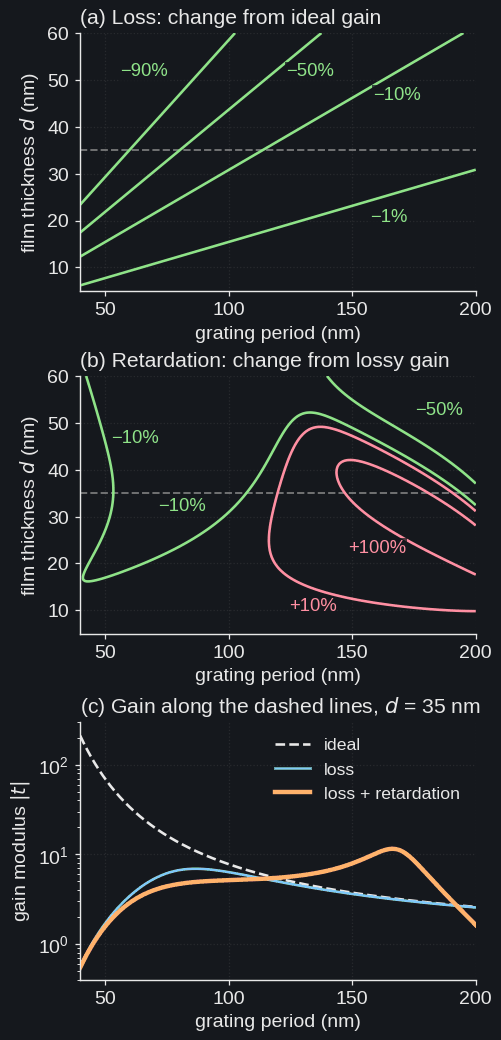

**Problem.** A silver film lies between a silica-like spacer ($\epsilon_1=2.2$) and a photoresist ($\epsilon_3=2.9$). A grating pattern of period $L$ reaches it as a p-polarized evanescent field at vacuum wavelength $\lambda=375$ nm. The gain $|t|$ compares the field at the film's exit face with the incident field at its entrance face. The ideal model is static and lossless, with silver at $\epsilon_m=-2.9$. Absorption adds $0.25i$; retardation replaces statics by the full Maxwell equations. The permittivities are rough typical values, and the mask's field is held fixed, unaffected by reflection from the film.

With a tolerance of 10% for each correction:

1. Down to what period can absorption be ignored in the static model, for $d=35$ nm and for $d=20$ nm?
2. Where can retardation be ignored at $d=35$ nm, and does that answer also rescale with thickness?
3. Can absorption be dropped at the maximum of the orange curve?

**Solution.**

**1. Absorption.** In panel (a), the −10% contour meets the dashed line near $L=115$ nm. All the contours are straight and point back to the origin, because the static model contains only two lengths and its gain can depend only on $d/L$. One reading therefore serves every thickness:

$$L_{\min}(20\ \text{nm})\approx 115\times\frac{20}{35}\approx 66\ \text{nm},$$

which the same contour confirms at $d=20$ nm.

Below the limit the error grows fast. At the left edge of panel (c), the ideal gain is about 200 and the blue curve is at about 0.55, a factor of roughly 360.

**2. Retardation.** Follow the dashed line in panel (b). The correction is below 10% up to about 53 nm, exceeds it on the negative side until about 107 nm, and is small again until about 120 nm. Then the pink contours begin.

These contours are not rays from the origin. Compare the points $(L,d)=(100,17.5)$ and $(200,35)$ nm, which have the same $d/L$. The first lies in the region within ±10%; the second lies between the −10% and −50% contours. The wavelength has entered as a third length, so the answer does not rescale with $d/L$ alone.

Is retardation weak wherever the correction is small? To judge its effect on the field itself, use

$$s=\epsilon_3\left(\frac{L}{\lambda}\right)^2,$$

since the field in the resist decays at the rate $(2\pi/L)\sqrt{1-s}$. At $L=40$ nm, $s=0.033$: the decay rate hardly changes, and the blue and orange curves nearly coincide. At 114 nm these curves cross, yet $s$ has grown to 0.27 and the decay rate is 14% below its static value. The correction vanishes there because it changes sign: retardation lowers the gain at somewhat shorter periods and raises it at somewhat longer ones. The tolerance on the gain must therefore be read from panel (b), not from $s$.

Now insert the period of the orange maximum: you should find $s$ between 0.5 and 0.6. The decay rate is about a third below its static value, and the gain is more than three times the blue curve's.

**3. Absorption at the maximum.** Below the orange peak, the blue and white curves almost merge: in the static model, absorption changes the gain by only a few per cent. It still cannot be dropped. The peak comes from a guided plasmon of the film, where two terms in the denominator of the retarded gain nearly cancel. Without absorption they would cancel exactly at a period close to the peak, and the steady gain would be unbounded. Absorption sets the finite height you see.

The percentages in panel (a) therefore measure absorption within the static model only. They give no licence to remove it once retardation is included.

**Result for $d=35$ nm.**

| Period | Corrections to the gain | Model to use |
|---|---|---|
| 40–53 nm | absorption large, retardation small | static, lossy |
| 53–107 nm | both exceed 10% | full |
| 107–115 nm | absorption just above 10%, retardation small | static, lossy |
| 115–120 nm | both within 10% | ideal formula suffices |
| 120 nm to the orange peak and beyond | retardation large; absorption limits the peak | full |

Near the right edge, the orange curve cuts steeply through the other two. The static model gives the correct gain at that crossing, but a change of a few nanometres in period spoils the agreement. Use the full model there too.